## Premises and conventions

- There are $n\ge 3$ features, numbered $1,\dots,n$ around a closed ring. Feature $n$ is followed by feature 1.
- Two features **conflict** if they may not be printed from the same mask. Here each feature conflicts with its two ring neighbours and with no other feature.
- There are $k\ge 1$ masks, numbered $1,\dots,k$. Each feature is printed whole, from one mask. No feature is split between masks.
- An **assignment** is a list $(x_1,\dots,x_n)$, where $x_j$ is the mask of feature $j$. It is **legal** if conflicting features have different masks:

$$x_1\ne x_2,\quad x_2\ne x_3,\quad\dots,\quad x_{n-1}\ne x_n,\quad x_n\ne x_1 .$$

- Masks are distinguishable: exchanging the names of two masks that are in use gives a different assignment. A mask may stay empty.

Let $R_n(k)$ be the number of legal assignments of the ring. The claim is

$$\boxed{R_n(k)=(k-1)^n+(-1)^n(k-1)},\qquad n\ge 3,\ k\ge 1 .$$

Among these values of $n$ and $k$, it vanishes for $k=1$ and for $k=2$ with $n$ odd, and for no others.

## Step 1: the open chain

Remove the conflict between features $n$ and 1. The remaining conditions $x_j\ne x_{j+1}$, $j=1,\dots,n-1$, describe an open chain. Let $L_n(k)$ be its number of legal assignments.

Assign the masks in the order $1,2,\dots,n$:

- Feature 1 has $k$ choices.
- Each later feature $j$ has one neighbour that is already assigned, feature $j-1$. This excludes one mask and leaves $k-1$ choices.

The number of choices at each stage does not depend on the earlier choices, so the numbers multiply:

$$L_n(k)=k(k-1)^{n-1},\qquad n\ge 2 .$$

The same argument does not close the ring. The last feature has two assigned neighbours, and its number of choices is $k-1$ or $k-2$, according to whether those neighbours share a mask.

## Step 2: a recurrence for the ring

Sort the legal assignments of the open chain of $n$ features by their two ends.

**Ends different, $x_n\ne x_1$.** All ring conditions hold. Conversely, each legal ring assignment is a legal chain assignment with different ends. This class has $R_n(k)$ members.

**Ends equal, $x_n=x_1$.** Take $n\ge 4$ and delete feature $n$. The chain condition $x_{n-1}\ne x_n$ becomes $x_{n-1}\ne x_1$. Hence $(x_1,\dots,x_{n-1})$ is a legal assignment of a ring of $n-1$ features.

Conversely, take a legal assignment of the ring of $n-1$ features and append $x_n=x_1$. The result is a legal chain assignment with equal ends. The two operations undo each other, so this class has $R_{n-1}(k)$ members.

The classes are disjoint and cover all legal chain assignments. Therefore

$$R_n(k)+R_{n-1}(k)=k(k-1)^{n-1},\qquad n\ge 4 .$$

**Starting value.** For $n=3$ the chain has $k(k-1)^2$ legal assignments. Those with $x_3=x_1$ are fixed by a pair $x_1\ne x_2$, which gives $k(k-1)$ of them. Subtraction leaves

$$R_3(k)=k(k-1)^2-k(k-1)=k(k-1)(k-2).$$

## Step 3: solving the recurrence

Separate the power $(k-1)^n$ by defining

$$D_n=R_n(k)-(k-1)^n .$$

Insert $R_n=D_n+(k-1)^n$ into the recurrence:

$$
\begin{aligned}
D_n+D_{n-1}&=k(k-1)^{n-1}-(k-1)^n-(k-1)^{n-1}\\
&=(k-1)^{n-1}\,[\,k-(k-1)-1\,]=0 .
\end{aligned}
$$

Thus $D_n=-D_{n-1}$ for $n\ge 4$, and repeated use gives $D_n=(-1)^{n-3}D_3$.

The starting value is

$$
\begin{aligned}
D_3&=k(k-1)(k-2)-(k-1)^3\\
&=(k-1)\,[\,k^2-2k-(k^2-2k+1)\,]=-(k-1).
\end{aligned}
$$

Since $(-1)^{n-3}\cdot(-1)=(-1)^{n-2}=(-1)^n$,

$$D_n=(-1)^n(k-1),\qquad R_n(k)=(k-1)^n+(-1)^n(k-1).$$

This proves the count for every $n\ge 3$ and $k\ge 1$.

## Step 4: when no legal assignment exists

Factor out $k-1$:

$$R_n(k)=(k-1)\left[(k-1)^{n-1}+(-1)^n\right].$$

Go through the values of $k$:

- $k=1$: the first factor is zero, so $R_n(1)=0$ for every $n\ge 3$.
- $k=2$: $R_n(2)=1+(-1)^n$. This is 2 for even $n$ and 0 for odd $n$.
- $k\ge 3$: here $k-1\ge 2$ and $n-1\ge 2$, so $(k-1)^{n-1}\ge 4$. The bracket is at least $4-1=3$, and $R_n(k)>0$.

Hence an odd ring cannot be decomposed onto two masks, while three masks suffice for every ring.

## Step 5: the same count from a matrix

A second derivation also gives the number of completions when some masks are already fixed.

Let $T$ be the $k\times k$ matrix with $T_{ab}=1$ for $a\ne b$ and $T_{aa}=0$. An entry is 1 if masks $a$ and $b$ may be given to neighbours.

**Meaning of the powers.** $(T^m)_{ab}$ counts the legal sequences of $m$ steps that start on mask $a$ and end on mask $b$. For $m=1$ this is the definition of $T$. If it holds for $m$, then

$$(T^{m+1})_{ab}=\sum_{c=1}^{k}(T^m)_{ac}\,T_{cb}$$

sums over the mask $c$ reached after $m$ steps and keeps those $c$ from which a step to $b$ is legal. So it holds for $m+1$.

**Computing the powers.** Let $J$ be the $k\times k$ matrix of ones and $I$ the unit matrix. Then $T=J-I$ and $J^2=kJ$. Define

$$P=\frac{J}{k},\qquad Q=I-P .$$

From $J^2=kJ$ follow $P^2=P$, $PQ=QP=0$ and $Q^2=Q$. Further,

$$T=kP-(P+Q)=(k-1)P-Q .$$

The mixed products vanish, so for $m\ge 1$

$$T^m=(k-1)^mP+(-1)^mQ .$$

The diagonal entries of $P$ and $Q$ are $1/k$ and $(k-1)/k$. For $k\ge 2$ the off-diagonal entries are $1/k$ and $-1/k$. Call the diagonal entry of $T^m$ $s_m$ (same end masks) and the off-diagonal entry $d_m$ (different end masks):

$$s_m=\frac{(k-1)^m+(-1)^m(k-1)}{k},\qquad d_m=\frac{(k-1)^m-(-1)^m}{k}.$$

**Closing the ring.** A legal ring assignment is a legal sequence of $n$ steps that returns to its starting mask. Summing over the $k$ starting masks gives

$$R_n(k)=\operatorname{tr}T^n=k\,s_n=(k-1)^n+(-1)^n(k-1),$$

in agreement with Step 3.

**Two features fixed in advance.** Let $k\ge 2$, and fix the masks of two features that are $m$ steps apart along the ring, $1\le m\le n-1$. They divide the ring into arcs of $m$ and $n-m$ steps. No feature inside one arc conflicts with a feature inside the other, so the arcs are completed independently. The number of legal completions is

$$
\begin{aligned}
\text{same mask:}&\quad s_m\,s_{n-m},\\
\text{different masks:}&\quad d_m\,d_{n-m}.
\end{aligned}
$$

There are $k$ ways to choose one common mask and $k(k-1)$ ways to choose two different masks in order. Adding all cases must restore the full count:

$$k\,s_m s_{n-m}+k(k-1)\,d_m d_{n-m}=R_n(k).$$

To verify this, insert $s_m$ and $d_m$. The terms that mix a power of $k-1$ with a power of $-1$ from the other arc cancel. The rest is

$$\frac{k(k-1)^n+k(k-1)(-1)^n}{k}=R_n(k).$$

## Step 6: groupings without mask names

Two assignments that differ by a renaming of the masks divide the features into the same groups. Call such a division a **grouping**.

Take $k=3$ and $n$ odd. By Step 4, no legal assignment fits on two masks or on one, so each legal assignment uses all three. The $3!=6$ renamings of three non-empty masks then give six different assignments. The number of groupings is

$$G_n=\frac{R_n(3)}{6}=\frac{2^n-2}{6}=\frac{2^{n-1}-1}{3},\qquad n\text{ odd}.$$

## Numerical illustration: five contacts around an SRAM cell node

**Model layout.** Five contacts sit at equal angles on a circle around the cell node. The circle has an assumed radius $\rho=$ 40 nm. Two contacts conflict if their centres are closer than an assumed single-mask limit of 60 nm. Features outside this group are taken to cause no conflict with it.

**Conflict graph.** Contacts $q$ places apart on the circle have the centre distance

$$\ell_q=2\rho\sin\frac{\pi q}{5}.$$

- Neighbours, $q=1$: $\ell_1=$ 47.0 nm, below the limit. They conflict.
- Next neighbours, $q=2$: $\ell_2=$ 76.1 nm, above the limit. They do not conflict.

The values $q=4$ and $q=3$ repeat these two distances. The conflicts therefore form a ring with $n=5$.

The plot below shows both distances against the circle radius $\rho$, with the single-mask limit held at 60 nm. Only between $\rho=$ 31.5 nm and 51.0 nm does the limit lie between the two lines, so that the conflicts form the ring. At smaller radii next neighbours conflict as well, and at larger radii no two contacts conflict.

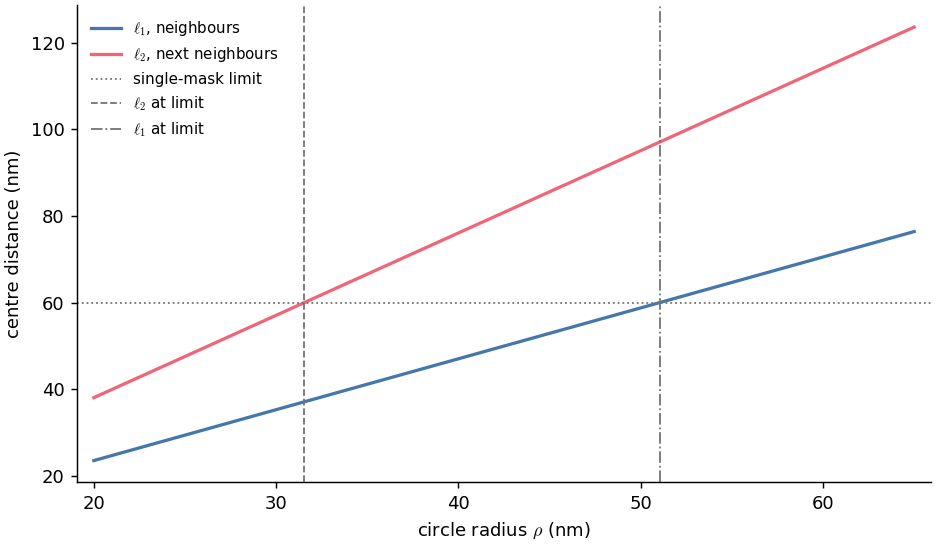

**Count.** Two masks give $R_5(2)=1-1=0$, so the group cannot be decomposed onto two masks. Three masks give

$$R_5(3)=2^5-2=30$$

legal assignments. Without the conflict rule there are $3^5=$ 243 assignments, so the legal fraction is 0.123.

**Groupings.** Step 6 gives $G_5=$ 5. They can be listed directly. Two contacts on one mask cannot be neighbours, so each member of a mask is followed on the ring by a non-member. A mask thus holds at most two of the five contacts, and three masks must hold two, two and one. Once the single contact is chosen, the other four form an open chain, which two masks can divide in one way, by alternation:

| Single contact | First pair | Second pair |
|---|---|---|
| 1 | 2, 4 | 3, 5 |
| 2 | 3, 5 | 1, 4 |
| 3 | 1, 4 | 2, 5 |
| 4 | 2, 5 | 1, 3 |
| 5 | 1, 3 | 2, 4 |

Each row can be given mask names in six ways, which reproduces the 30 assignments.

**Contacts 1 and 3 fixed in advance.** They are $m=2$ steps apart, and the other arc has 3 steps. With $k=3$:

- On the same mask, $s_2s_3=$ 4 legal completions remain. The table confirms this: two rows contain the pair 1, 3, and in each the other two groups can exchange masks.
- On different masks, $d_2d_3=$ 3 legal completions remain. The table has three rows that separate contacts 1 and 3, and in each the third group must take the remaining mask.

Summed over the choices for contacts 1 and 3, the total is $3\,s_2s_3+6\,d_2d_3=$ 30, equal to $R_5(3)$.